Question: When does symmetry force a band to have zero slope, and why does this work on some zone faces but not on others?

I am modelling the bands of a wiring metal with the lattice of bcc sodium, and I want to use the rule that a band meets a face of the Brillouin zone with zero normal slope. Two things bother me. The free-electron parabola has every symmetry of the lattice, yet it crosses the faces through N with a finite slope. And when I try the rule on the nearest-neighbour s band of an fcc lattice, it holds on the square faces and fails on the hexagonal ones.

What is the actual criterion for a component of ∇E to vanish at a point k₀? I would like a derivation that includes degenerate levels and shows where time reversal enters. Does the rule hold over the whole of each bcc face?

Answer

The slopes at k₀ are fixed by the matrix of the velocity within the level. The criterion is therefore a selection rule for a vector that is odd under time reversal, and the rule about faces follows from it as a special case.

1. Premises

(a) One electron has the Hamiltonian H = p²/2m + V(r), with V real and periodic. A spin-orbit term, proportional to the scalar product of ∇V × p with the spin, may be added. Without that term, spin is left out and is not counted in degeneracies.

(b) H commutes with the operators g of the space group. The operation g moves the point r to Rr + τ, with R orthogonal. It acts on wave functions as (gψ)(r) = ψ(R⁻¹(r − τ)), and it also rotates the spinor if there is spin.

(c) H commutes with time reversal Θ. This operator is antiunitary, commutes with r and with every g, and has Θ² = η, where η = +1 without spin and η = −1 with spin.

(d) At k₀ there is a level of energy E₀ with d orthonormal Bloch states φ₁, …, φd, separated in energy from the other levels at k₀. Scalar products are taken over one primitive cell.

I write k ≡ k′ when two wave vectors differ by a reciprocal lattice vector. A star means complex conjugation, ᵀ the transpose and † the adjoint.

2. Slopes are matrix elements of the velocity

Any Bloch function of wave vector k₀ + q can be written as exp(iq·r)φ, where φ is a Bloch function of wave vector k₀. Moving the exponential through H replaces p by p + ħq. The kinetic energy is quadratic in p and the spin-orbit term is linear, so

exp(−iq·r) H exp(iq·r) = H + ħq·v + ħ²q²/2m,   (1)

where v = (i/ħ)[H, r] is the velocity operator. The right side acts on the fixed space of Bloch functions of k₀, and q is a parameter in it. By premise (d), first-order degenerate perturbation theory applies. The d branches that leave the level have the energies E₀ + λ(q) + O(q²), where λ(q) runs over the eigenvalues of the Hermitian d × d matrix

Bᵢⱼ(q) = ħ⟨φᵢ| q·v |φⱼ⟩.   (2)

B is linear in q. For a unit vector q, its eigenvalues are the slopes of the branches in that direction. A Hermitian matrix with no nonzero eigenvalue is the zero matrix, so all slopes along q vanish if and only if B(q) = 0.

3. How symmetry constrains B

Premise (b) gives g r g⁻¹ = R⁻¹(r − τ). The constant τ drops out of the commutator with H, so g v g⁻¹ = R⁻¹v. Time reversal leaves H and r unchanged and reverses the sign of i, so ΘvΘ⁻¹ = −v.

Let U stand for either g or Θg, and assign to it the orthogonal matrix

S = R for U = g,   S = −R for U = Θg.

Both transformation laws then read

U (q·v) U⁻¹ = (Sq)·v.   (3)

The same matrix acts on wave vectors. U turns a Bloch state of wave vector k into one of wave vector Sk, because g rotates the lattice translations and Θ conjugates the Bloch phase.

Keep those U for which Sk₀ ≡ k₀. They commute with H and preserve the wave vector, so they map the level onto itself. Restricting (3) to the level gives

U B(q) U⁻¹ = B(Sq).   (4)

Operators that differ by a lattice translation, or by the sign of a spinor rotation, differ on the level by a phase, and a phase cancels in (4). Counting such operators once leaves a finite group M with |M| elements. Its unitary elements form the subgroup M₀, the point group of k₀. They act on the level by matrices D(g), with traces χ(g).

If the level carries one irreducible representation, D is the small irrep, taken from the double group when there is spin. If time reversal or an accident joins several small irreps, D is their direct sum. The following steps hold in both cases.

4. Counting the allowed slope constants

Choose a subspace Q of directions q that every S in M maps onto itself. It may be an axis, a plane or the whole space. Let χᵥ(U) be the trace of S on Q.

The linear maps q → B(q) from Q to the Hermitian matrices form a real vector space. An element U acts on this space by sending B to the map q → U B(S⁻¹q) U⁻¹, and (4) says that the actual B is invariant. The average of a representation over a finite group is the projector onto its invariant vectors. The number of independent invariant maps is therefore the average of the trace of this action.

That trace is a product of two factors. One is the trace of S⁻¹ on Q, which equals χᵥ(U) because S is orthogonal. The other is the trace of X → UXU⁻¹ on the Hermitian matrices X.

A real basis of the Hermitian matrices is also a complex basis of all d × d matrices. We may therefore extend the map complex-linearly and take its trace in the basis eᵢⱼ, where eᵢⱼ has a 1 in row i and column j and zeros elsewhere.

For a unitary element the map is X → DXD†, which is the representation D* ⊗ D. The coefficient of eᵢⱼ in DeᵢⱼD† is DᵢᵢDⱼⱼ*, and the sum over i and j is |χ(g)|².

An antiunitary element A acts on a column c of coefficients as c → Yc*, with Y unitary. The map is then X → YX*Y†. For Hermitian X we have X* = Xᵀ, so the complex-linear extension is X → YXᵀY†. The coefficient of eᵢⱼ in YeⱼᵢY† is YᵢⱼYⱼᵢ*. The sum over i and j is tr(YY*), which is tr(A²), the trace of the unitary operator A² on the level.

The number of independent real constants that symmetry allows in B on Q is thus

ν = (1/|M|) [ Σ |χ(g)|² χᵥ(g) + Σ tr(A²) χᵥ(A) ],   (5)

where the first sum runs over the unitary elements of M and the second over the antiunitary ones.

This is the criterion. If ν = 0, every branch of the level has zero slope in every direction of Q. If ν > 0, symmetry permits a slope, and its size depends on the Hamiltonian.

Using M₀ alone gives the count ν₀ = (1/|M₀|) Σ |χ(g)|² χᵥ(g). By character orthogonality, ν₀ is nonzero if and only if D* ⊗ D shares an irreducible part with the vector representation on Q. A map that is invariant under M is invariant under M₀, so ν ≤ ν₀. A nonzero slope along a direction of Q therefore requires D* ⊗ D to contain an irreducible part of the vector representation on Q, and the antiunitary elements can remove a slope that passes this test.

5. The time-reversal parity

Suppose first that −k₀ ≡ k₀. Then Θ itself belongs to M, and the antiunitary elements are A = Θg with g in M₀. They have A² = ηg² and χᵥ(A) = −χᵥ(g), and |M| = 2|M₀|. Equation (5) becomes

ν = (1/|M₀|) Σ χᵥ(g) · ½[ |χ(g)|² − ηχ(g²) ].   (6)

Here χ(g²) is the trace of D(g)². The factor ½[…] is the character of those Hermitian matrices that are odd under Θ, since ½(X − ΘXΘ⁻¹) projects onto them. For ν > 0, this odd part of D* ⊗ D must contain an irreducible part of the vector representation on Q. As Θ commutes with g and conjugates traces, χ is real. The odd part is therefore the antisymmetric square of D without spin, and the symmetric square with spin.

Suppose instead that the space group is symmorphic and includes the inversion I about the origin of its point operations. Then ΘI has S = +1 and belongs to M at every k₀. The antiunitary elements are A = ΘIg, with A² = ηg² and χᵥ(A) = +χᵥ(g), so

ν = (1/|M₀|) Σ χᵥ(g) · ½[ |χ(g)|² + ηχ(g²) ].   (7)

For ν > 0, the part of D* ⊗ D that is even under ΘI must now contain an irreducible part of the vector representation on Q.

The sign can decide the outcome. Take a bcc crystal without spin, with one atom per primitive cell and cube edge a. Its point group Oh consists of the 48 permutations of the Cartesian axes with arbitrary signs. Its reciprocal lattice vectors are 2π/a times the integer triples with an even sum.

At the zone corner P = (2π/a)(1/2, 1/2, 1/2), the operations with an even number of minus signs give Rk₀ ≡ k₀, and the others do not. Thus M₀ is the tetrahedral group Td, of order 24. Consider a triplet that transforms like x, y, z, and let Q be the whole space:

class            1    8C₃   3C₂   6S₄   6σd
χ(g) = χᵥ(g)     3     0    −1    −1     1
χ(g²)            3     0     3    −1     3

The two sums over the group are

Σ χᵥ(g)χ(g)² = 27 − 3 − 6 + 6 = 24,
Σ χᵥ(g)χ(g²) = 9 − 9 + 6 + 18 = 24.

So ν₀ = 1, and (7) gives ν = (24 + 24)/48 = 1 at P. The allowed matrix is the matrix of second derivatives of the invariant bq₁q₂q₃, with b real. It has a zero diagonal and the symmetric entries B₁₂ = bq₃, B₂₃ = bq₁, B₃₁ = bq₂. Along a cube axis the three slopes are 0 and ±b.

Now put the same triplet at k₀ = 0 in a crystal whose whole point group is Td. The group M₀, the irrep and ν₀ are unchanged, but (6) applies and gives ν = (24 − 24)/48 = 0. There time reversal forbids the linear splitting.

6. A nondegenerate band

For d = 1, B(q) is the real number q·∇E, which is unchanged by U, whether U is unitary or antiunitary. Equation (4) becomes q·∇E = (Sq)·∇E for all q. Since S is orthogonal, this means

S∇E = ∇E for every S in M.   (8)

If some S reverses a direction n, then n·∇E = (Sn)·(S∇E) = −n·∇E, and that component vanishes. If −k₀ ≡ k₀, then S = −1 occurs and the whole gradient vanishes.

Equation (8) also covers a band with spin-orbit coupling in a crystal with inversion, provided that its degeneracy is the twofold one required by ΘI. This operator has square −1. In a basis φ, ΘIφ it reverses all three Pauli matrices, while its S is +1. By (4), B(q) is then a multiple of the unit matrix, and the argument for d = 1 applies to that multiple.

7. A zone face with a parallel mirror

A zone face lies in the plane that bisects a reciprocal lattice vector G. With the unit normal n = G/|G|, its points satisfy k·n = |G|/2. Suppose that the point group contains the reflection σ in the plane through k = 0 parallel to this face. For every point of the face,

σk = k − 2(k·n)n = k − G ≡ k.

Hence σ belongs to M all over the face. It reverses n, so (8) gives

n·∇E = 0 wherever on the face the band is nondegenerate.   (9)

A twofold axis along n has the same effect, because its product with Θ has S = σ. Where ∇E is not zero it lies in the face, so the surface of constant energy meets the face at a right angle.

For a degenerate level, (4) gives U B(n) U⁻¹ = −B(n) instead. The matrices B(n) and −B(n) then have the same eigenvalues, so the nonzero normal slopes come in opposite pairs.

This resolves your free-electron case. On the face, the waves exp(ik·r) and exp(i(k − G)·r) have the same energy. Their wave vectors have the normal components ±|G|/2, so (2) gives the slopes ±ħ²|G|/2m. Two branches cross there, and the premise of (9) is not met.

8. The bcc faces through N

The bcc zone is a rhombic dodecahedron. Its twelve faces bisect the vectors of the type G = (2π/a)(1, 1, 0) and are carried into one another by Oh. The face for this G has its centre at N = G/2 and consists of the points

k = (2π/a)(1/2 + ξ, 1/2 − ξ, ζ),   |ξ| + |ζ| ≤ 1/2.   (10)

The parallel reflection is σ(k₁, k₂, k₃) = (−k₂, −k₁, k₃). It is a signed permutation, so it belongs to Oh. Therefore (9) holds over all twelve faces, at every point where the band is nondegenerate.

The reflection leaves vectors within the face unchanged and puts no condition on those components of ∇E. At N itself we have −N = N − G ≡ N, so the whole gradient of a nondegenerate band vanishes.

9. The fcc faces

Take an fcc crystal with cube edge a and the same point group Oh. Its square faces bisect vectors of the type (2π/a)(2, 0, 0). The reflection k₁ → −k₁ is parallel to such a face, so (9) holds there.

A hexagonal face bisects G = (2π/a)(1, 1, 1). It has the centre L = G/2 and the normal n = (1, 1, 1)/√3. Its six corners W are the permutations of (2π/a)(1, 1/2, 0). The parallel reflection 1 − 2nnᵀ has the entries 1/3 and −2/3, so it is not in Oh. Time reversal does not supply it either, because −R is in Oh whenever R is.

There is, however, the twofold rotation C(k₁, k₂, k₃) = (−k₃, −k₂, −k₁), which reverses n. On the line

k = (2π/a)(1/2 + μ, 1/2, 1/2 − μ),   −1/2 ≤ μ ≤ 1/2,

it gives Ck = k − G, so it belongs to M. This line is the diagonal W–L–W of the hexagon. By (8) the normal slope of a nondegenerate band vanishes on it, and by the threefold symmetry it vanishes on the other two diagonals.

To prove that symmetry forces a zero nowhere else on the face, one nondegenerate band with the full symmetry and no other zeros is enough. Your s band serves. With a hopping energy t ≠ 0 and (x, y, z) = ak/2, it is

E = −4t(cos x cos y + cos y cos z + cos z cos x).

Its derivative along the first axis is ∂E/∂k₁ = 2ta sin x (cos y + cos z), and the other two follow by cyclic permutation. Adding them and using the addition theorem gives

n·∇E = (2ta/√3)[ sin(x + y) + sin(y + z) + sin(z + x) ].

Put x = π/2 + α, y = π/2 + β and z = π/2 + γ. The hexagon is the set with α + β + γ = 0 and |α|, |β|, |γ| ≤ π/2. On it, sin(x + y) = sin(π − γ) = sin γ, and likewise for the other terms. The bracket becomes

sin α + sin β − sin(α + β) = 4 sin(α/2) sin(β/2) sin((α + β)/2).

With α + β = −γ this yields

n·∇E = −(8ta/√3) sin(α/2) sin(β/2) sin(γ/2).   (11)

Within the hexagon, this vanishes if and only if α, β or γ is zero, and these are the three diagonals. For a nondegenerate band, symmetry therefore forces a zero normal slope on the hexagonal face along the lines L–W and only there.

10. Numerical illustration on a bcc face

Take a model bcc metal without spin, with an assumed cube edge a = 0.4 nm and the free-electron mass m. Its potential has an assumed Fourier coefficient V₁ = −0.25 eV on the twelve shortest reciprocal lattice vectors, and zero on all others. The results belong to this model and not to sodium or any other real metal.

The model's basis is the six plane waves exp(i(k − Gⱼ)·r) whose Gⱼ are closest to N. In units of 2π/a, and in the order j = 1, …, 6, these are

(0, 0, 0), (1, 1, 0), (1, 0, 1), (1, 0, −1), (0, 1, 1), (0, 1, −1).

The 6 × 6 Hamiltonian has the diagonal entries ħ²|k − Gⱼ|²/2m. An off-diagonal entry is V₁ when the two Gⱼ differ by one of the twelve shortest vectors, and zero otherwise. For a nondegenerate eigenvector with normalised coefficients cⱼ, equation (2) gives

∇E = (ħ²/m) Σ |cⱼ|² (k − Gⱼ).   (12)

Choose k₀ from (10) with ξ = 0.1 and ζ = 0.2, away from the centre, the edges and the diagonals of the face. Approach it from inside the zone along k = k₀ − s(2π/a)n, with n = (1, 1, 0)/√2. The last four Gⱼ lie in the plane of the face. At k₀ the normal components of k − Gⱼ are therefore |G|/2, −|G|/2 and four zeros, where |G| = 2√2π/a. Equation (12) reduces to

n·∇E = (ħ²|G|/2m)( |c₁|² − |c₂|² − √2 s ),   (13)

with ħ²|G|/2m = 0.846 eV nm. A free electron has |c₁| = 1 and c₂ = 0.

On the face, the mirror exchanges the first two waves and leaves the other four unchanged, so the six-wave model keeps this symmetry. A nondegenerate state must then have |c₁| = |c₂|. Diagonalising the matrix shows that the lowest level at k₀ is nondegenerate, lying 0.568 eV below the next one. For the lowest band the results are as follows, with E in eV and the normal slopes in eV nm:

s        E        |c₁|²    |c₂|²    slope    free-electron slope
0.1      3.971    0.985    0.011    0.705    0.727
0.02     4.846    0.834    0.156    0.550    0.822
0.005    4.939    0.607    0.382    0.185    0.840
0        4.947    0.494    0.494    0        0.846

At k₀ itself, (12) gives the slope 0.164 eV nm along (1, −1, 0)/√2 and the slope 0.229 eV nm along (0, 0, 1). The gradient is thus nonzero and lies in the face, while its normal component vanishes because the mirror gives equal weights to the two waves that run in opposite directions along n.

The distance s from the face is varied in the figure at fixed a = 0.4 nm, ξ = 0.1 and ζ = 0.2, and the normal slope (13) of the lowest band is plotted for V₁ = −0.25 eV and for the weaker potential V₁ = -0.05 eV. The free-electron slope rises to 0.846 eV nm as the face is approached, whereas with either potential the slope falls to zero there, as (9) requires. A weaker potential only narrows the layer next to the face in which the slope drops.

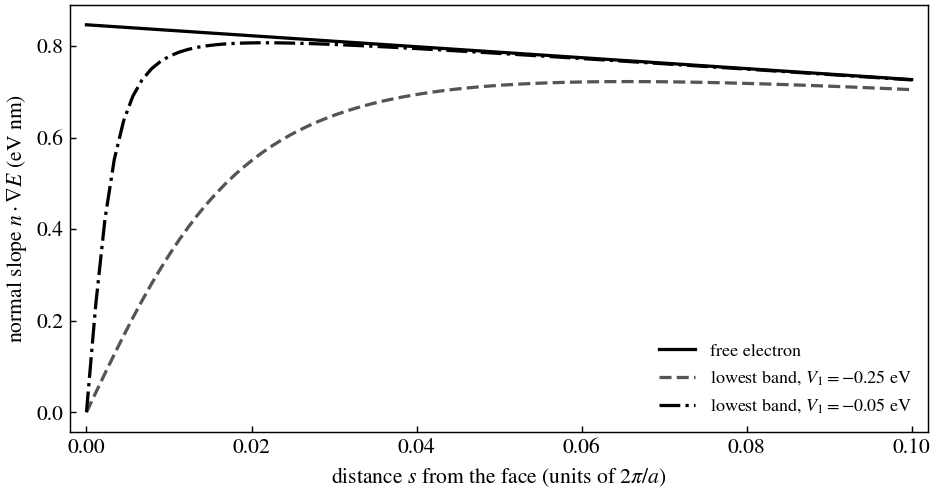

